Why does finite spectral bandwidth wash out the fringes of a thinned wafer?

QUESTION

I record near-infrared transmission fringes of a thinned silicon wafer, 50 µm thick, at normal incidence around 7500 cm⁻¹. The fringe contrast drops when I widen the instrument line. My notes give two rules, with N the group index and d the thickness:

• a Gaussian line of standard deviation s in wavenumber multiplies the contrast by exp(−8π²N²d²s²);
• a rectangular line of full width B first cancels the fringes at B = 1/(2Nd).

Where do these rules come from, and why does the group index appear instead of the ordinary index n? I can picture the loss as a blurred spectrum, and also as two wave trains that no longer overlap. Do both pictures give the same factors?

ANSWER

Yes, both pictures give both rules. The group index appears because bandwidth loss depends on how fast the fringe phase changes with wavenumber, and that rate contains the dispersion of n. Below, the first derivation works in wavenumber and the second in time.

Conventions and setup

Wavenumber means σ = 1/λ, with λ the vacuum wavelength and no factor 2π. The widths s and B are widths of the instrument's intensity response in σ. Contrast means the amplitude of the fringe oscillation divided by the mean level.

Two beams reach the detector: one crosses the wafer once, the other makes one additional round trip inside it. Let their amplitudes be a₁ and a₂, both positive. For monochromatic light the intensity is

I(σ) = a₁² + a₂² + 2a₁a₂ cos φ(σ) = I₀ [1 + V₀ cos φ(σ)],

with I₀ = a₁² + a₂² and V₀ = 2a₁a₂/(a₁² + a₂²). The additional path is 2d in a medium of index n, so

φ(σ) = 4πd n(σ)σ + constant,

where the constant holds the reflection phases. V₀ is the contrast at zero bandwidth. The task is to find the factor M that turns V₀ into the recorded contrast V₀|M|.

DERIVATION 1: AVERAGE THE FRINGE OVER THE INSTRUMENT LINE

Step 1. Linearise the phase.

Let the instrument be tuned to σc and write σ = σc + u. To first order in u,

φ(σc + u) = φc + Ku, with φc = φ(σc) and K = dφ/dσ at σc.

Differentiating the phase gives

K = 4πd · d(nσ)/dσ = 4πd (n + σ dn/dσ) = 4πNd.

The combination N = n + σ dn/dσ is the group index. It replaces n because the derivative acts on the product nσ.

Step 2. Average the intensity.

Let g(u) be the line shape, even in u and normalised to unit area. The recorded signal is

S(σc) = ∫ g(u) I(σc + u) du.

Expand cos(φc + Ku) = cos φc cos Ku − sin φc sin Ku. The second term is odd in u and integrates to zero against the even g. What remains is

S(σc) = I₀ [1 + V₀ M cos φc], M = ∫ g(u) cos(Ku) du.

The mean level is unchanged, and the oscillation is multiplied by M.

Step 3. Gaussian line.

Take g(u) = exp(−u²/2s²)/(s√(2π)). It obeys g′(u) = −u g(u)/s², so u g = −s² g′. Differentiate M with respect to K:

dM/dK = −∫ u g(u) sin(Ku) du = s² ∫ g′(u) sin(Ku) du.

Integrate by parts. The boundary terms vanish because g does, and

dM/dK = −s²K ∫ g(u) cos(Ku) du = −s²K M.

At K = 0 the integral is the area of g, so M(0) = 1. The solution is

M = exp(−K²s²/2).

With K = 4πNd, K²s²/2 = 16π²N²d²s²/2, and therefore

M = exp(−8π²N²d²s²).

Step 4. Rectangular line.

Take g(u) = 1/B for |u| < B/2 and zero outside. Then

M = (1/B) ∫ cos(Ku) du from −B/2 to B/2 = sin(KB/2)/(KB/2).

Since KB/2 = 2πNdB,

M = sin(2πNdB)/(2πNdB).

The sine is positive while its argument lies between 0 and π. The first zero is at 2πNdB = π, which gives

B = 1/(2Nd).

Within the linearised phase, the fringe period in wavenumber is P = 2π/K = 1/(2Nd). The rectangular line therefore first cancels the fringes when it covers one full period, over which the cosine averages to zero.

DERIVATION 2: OVERLAP OF TWO DELAYED WAVE PACKETS

Step 1. Replace the spectrum by packets.

Treat the instrument line as a linear filter placed before the wafer. Filter and wafer are both linear and time-invariant, so their order does not change the detected field. The source is a stream of short pulses with independent random phases, and each pulse leaves the filter as a packet

E(t) = A(t) exp(−iω₀t), ω₀ = 2πcσc,

with a real envelope A(t). The power spectrum of the packet is the instrument line. Cross terms between different packets average to zero because their phases are independent, so the signal is the mean energy per packet.

Step 2. Find the delay.

Inside the wafer the wavevector is k = 2πnσ and the angular frequency is ω = 2πcσ. The group velocity is

dω/dk = c / [d(nσ)/dσ] = c/N.

When k is linear in ω across the packet, the envelope moves at this velocity without changing shape. The second beam travels the additional path 2d, so its envelope arrives late by

τ = 2d/(c/N) = 2Nd/c.

Its carrier has the phase φc relative to that of the first beam.

Step 3. Detect the energy.

With time measured from the arrival of the first packet, the detected energy is

W = ∫ |a₁A(t) + a₂A(t − τ) exp(iφc)|² dt
= (a₁² + a₂²) ∫ A² dt + 2a₁a₂ cos φc ∫ A(t)A(t − τ) dt.

Division by ∫ A² dt shows that the fringe term is multiplied by the normalised overlap

M = ∫ A(t)A(t − τ) dt / ∫ A(t)² dt.

Step 4. Gaussian line.

Let A(t) = exp(−at²). Completing the square in −at² + iΩt shows that the field spectrum at the offset Ω = ω − ω₀ is proportional to exp(−Ω²/4a). The power spectrum is its square, exp(−Ω²/2a). With Ω = 2πcu this must equal the line exp(−u²/2s²), so

4π²c²/(2a) = 1/(2s²), hence a = 4π²c²s².

For the overlap use

t² + (t − τ)² = 2(t − τ/2)² + τ²/2.

The first term on the right gives the same integral as the denominator, shifted by τ/2. The second term comes out as a factor:

M = exp(−aτ²/2) = exp(−2π²c²s²τ²).

Inserting cτ = 2Nd gives

M = exp(−8π²N²d²s²),

as in the first derivation.

Step 5. Rectangular line.

A field spectrum that is constant for |u| < B/2 and zero outside has a power spectrum of the same shape. Its envelope is

A(t) = (1/B) ∫ exp(−2πicut) du from −B/2 to B/2 = sin(πcBt)/(πcBt).

Set x = πcBt and δ = πcBτ. The overlap integral is proportional to

J(δ) = ∫ sin x sin(x − δ) / [x(x − δ)] dx.

Split the denominator by partial fractions:

1/[x(x − δ)] = (1/δ) [1/(x − δ) − 1/x].

Take both resulting integrals between symmetric limits that go to infinity. In the first, put y = x − δ. This shifts the limits by a fixed amount, and the change vanishes because the integrand falls off as 1/y. Its numerator becomes

sin(y + δ) sin y = sin²y cos δ + sin y cos y sin δ.

The term sin²y/y is odd and integrates to zero. The other term contains sin y cos y / y = sin(2y)/(2y), whose integral over the whole axis is π/2. The first integral is therefore (π/2) sin δ.

In the second integral, sin x sin(x − δ) = sin²x cos δ − sin x cos x sin δ. The same two facts give −(π/2) sin δ. Subtracting,

J(δ) = (1/δ) [(π/2) sin δ + (π/2) sin δ] = π sin δ / δ.

The denominator of M corresponds to δ → 0, where J = π. Hence

M = sin δ / δ, δ = πcBτ = 2πNdB.

The first zero, δ = π, is again at B = 1/(2Nd). The two packets still overlap in time at this delay, but the positive and negative parts of the product A(t)A(t − τ) cancel.

NUMBERS FOR YOUR WAFER

For numbers I use a model wafer with the dispersion

n(σ) = n₁ + b(σ/σ₀)², σ₀ = 7500 cm⁻¹,

and the assumed values n₁ = 3.4 and b = 0.08. The results below belong to this model. At σ₀ the ordinary index is n₁ + b = 3.48. Differentiating nσ gives the group index N = n₁ + 3b = 3.64.

For d = 50 µm:

• fringe period, and first cancelling width of a rectangular line: 1/(2Nd) = 27.5 cm⁻¹
• the same width in vacuum wavelength: 4.88 nm
• delay between the two packets: 2Nd/c = 1.21 ps

Using n instead of N would put the cancellation at 28.7 cm⁻¹, too wide by the factor N/n = 1.046.

Contrast factor for three Gaussian lines:

s = 2 cm⁻¹: M = 0.901
s = 4 cm⁻¹: M = 0.658
s = 8 cm⁻¹: M = 0.188

Each doubling of s multiplies the exponent by four, so it raises M to the fourth power. Doubling the thickness at fixed s does the same.

To choose a line width for a required factor M, invert the Gaussian rule:

s = √(ln(1/M)) / (2√2 πNd).

For M = 0.9 this gives s = 2.01 cm⁻¹. The full width at half maximum of a Gaussian is 2√(2 ln 2) s, here 4.73 cm⁻¹.

Two comparisons show what depends on the line shape. For narrow lines both factors begin as 1 − K²⟨u²⟩/2, where ⟨u²⟩ is s² for the Gaussian and B²/12 for the rectangle. To this order the variance of the line fixes the loss. At the first rectangular zero, a Gaussian of the same variance has s² = P²/12 and leaves M = exp(−π²/6) = 0.193. Equal variance therefore does not imply equal contrast at this width.

The Gaussian factor stays positive at every finite s. The rectangular factor changes sign at B = P. At B = 3P/2 it equals −2/(3π), so fringes of relative contrast 0.212 return with maxima and minima exchanged.

The two factors fall together for narrow lines, then separate: the rectangular one crosses zero at B = 1/(2Nd) and turns negative, while the Gaussian one decays without changing sign. The curves show M against the full width B of the rectangle for the model wafer, with d = 50 µm and N = 3.64; the Gaussian has the same variance at each point, s = B/√12.

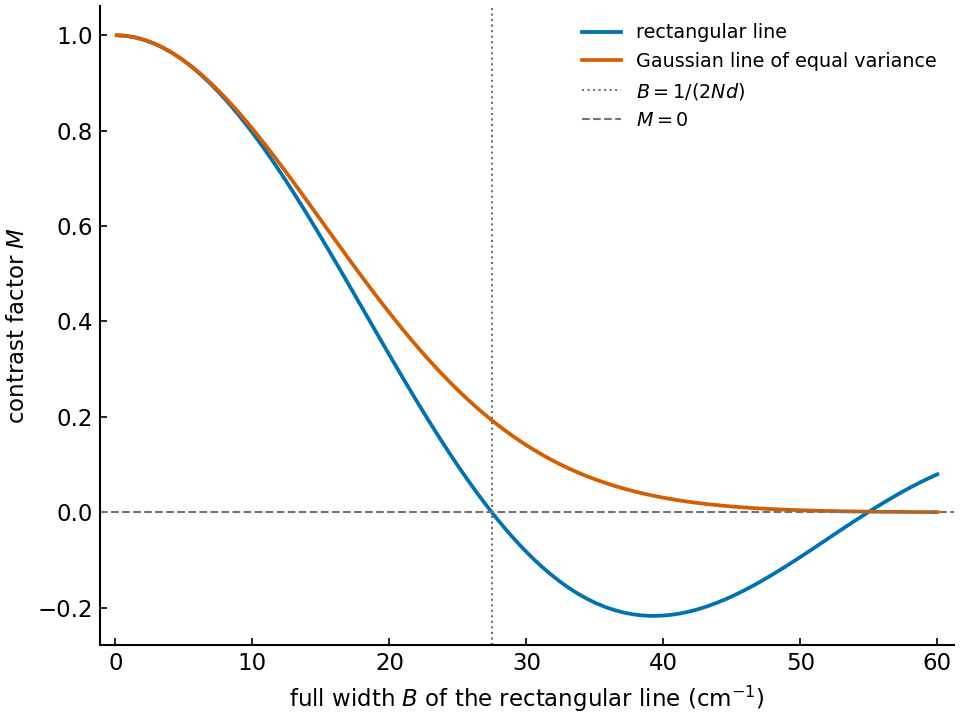

WHAT EACH ROUTE ASSUMES

Both routes assume:

• Two beams at normal incidence, and a wafer with parallel faces and one thickness over the measured spot. For a pair of beams that differ by m round trips, K becomes mK and the Gaussian factor becomes exp(−8π²m²N²d²s²).
• Beam amplitudes and reflection phases that are constant across the line.
• A phase linear in wavenumber across the line. In the second route this is the condition that the packet keeps its shape.

The wavenumber route also assumes:

• The detector adds the intensities of different wavenumbers, with no interference term between them.
• The line is even about its centre. This removed the sine term in Step 2.

The time route also assumes:

• The filter is linear and time-invariant, and its phase response leaves a real envelope.
• Different packets have independent random phases, and the source spectrum is flat across the line.
• The detector collects the whole energy of both packets. This allowed the time integrals to run over the whole axis.

The linear-phase premise can be checked for the model wafer. Its product nσ is a cubic, so the phase left out of φc + Ku is

ε(u) = 4πdb (3u²/σ₀ + u³/σ₀²).

Because |exp(iε) − 1| ≤ |ε|, leaving out ε changes the average of exp[i(φ − φc)], and hence its modulus, by at most the average of |ε|.

For the Gaussian line, ⟨u²⟩ = s² and ⟨|u|³⟩ = 2√(2/π) s³, so the change in the contrast factor is at most

4πdb [3s²/σ₀ + 2√(2/π) s³/σ₀²].

At s = 4 cm⁻¹ this bound is 3.2 × 10⁻⁵.

For the rectangular line, ⟨u²⟩ = B²/12 and ⟨|u|³⟩ = B³/32, and the bound is

4πdb [B²/(4σ₀) + B³/(32σ₀²)].

At B = 1/(2Nd) it equals 1.3 × 10⁻⁴. The contrast left over at the predicted cancellation is therefore at most this fraction of V₀ in the model.